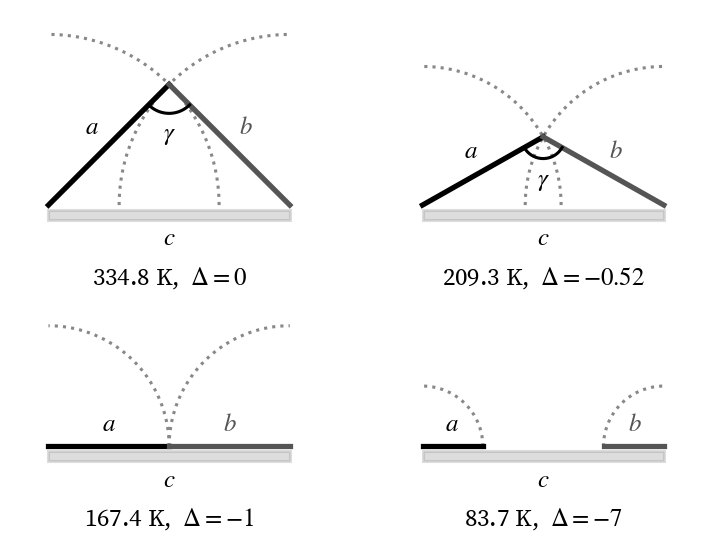

**Figure 1.** Vertex weights of the zero-field F model drawn as lengths, at four temperatures. Rods $a$ and $b$ (the two pairs of polar vertices, energy $\epsilon=10$ meV, a round value representing no particular material) are hinged at the ends of the bar $c$ (the non-polar pair, zero energy). Dotted arcs are the paths of their free ends. The bar has the same length in all panels; $\gamma$ is the angle between the rods where they meet in a triangle.

The anisotropy parameter $\Delta=(a^2+b^2-c^2)/2ab$ is the law of cosines solved for an angle: wherever the weights close into a triangle, $\Delta=\cos\gamma$. Cooling shortens the rods relative to the bar, $a/c=b/c=e^{-\epsilon/k_BT}$, and the apex sinks. In the upper right panel it stands about $0.28c$ above the base. Each base angle is then $\arctan(0.28/0.50)\approx29^\circ$, which gives $\gamma\approx122^\circ$ and recovers the printed $\Delta$. The sum of the base angles, $\mu=\pi-\gamma$, is the parameter that enters the Bethe-ansatz solution through $\Delta=-\cos\mu$.

The arcs show where this parametrization must change. At the temperature where they only touch, $\mu$ has shrunk to zero; below it no real angle exists, and $\Delta=-\cosh\lambda$ with real $\lambda$ takes over. The rod-to-bar ratio in the last panel fixes $\Delta$ there, and with it $\lambda=\operatorname{arcosh}7\approx2.63$. The change decides the fate of the antiferroelectric phase. Call a down arrow on a vertical bond a line; removing one from the unpolarized state creates two holes in the distribution of Bethe roots. While the triangle exists, the rapidity $\alpha$ of a hole ranges over the whole real axis, and its cost in the logarithm of the transfer-matrix eigenvalue, $\ln\coth(\pi|\alpha|/4\mu)$, falls to zero far out. Once the rods fail to meet, $\alpha$ is confined to a circle and the cost has a positive minimum, even for an infinitely wide lattice. Taking the opening of this gap as the transition gives $c=a+b$, or $T_c=\epsilon/(k_B\ln2)$. The right angle at $2T_c$ marks the free-fermion point, which lies inside the gapless phase.

The space between the rod ends signals the gap but does not measure it. At $0.99\,T_c$ the rods would fall short of each other by $1-2^{1-1/0.99}\approx0.7\%$ of $c$, whereas removing a line would cost only $7\times10^{-9}$ per row in the same logarithm. The missing length grows linearly just below $T_c$; the spectral gap opens with an essential singularity, as $e^{-\pi^2/2\lambda}$ with $\lambda\propto(T_c-T)^{1/2}$.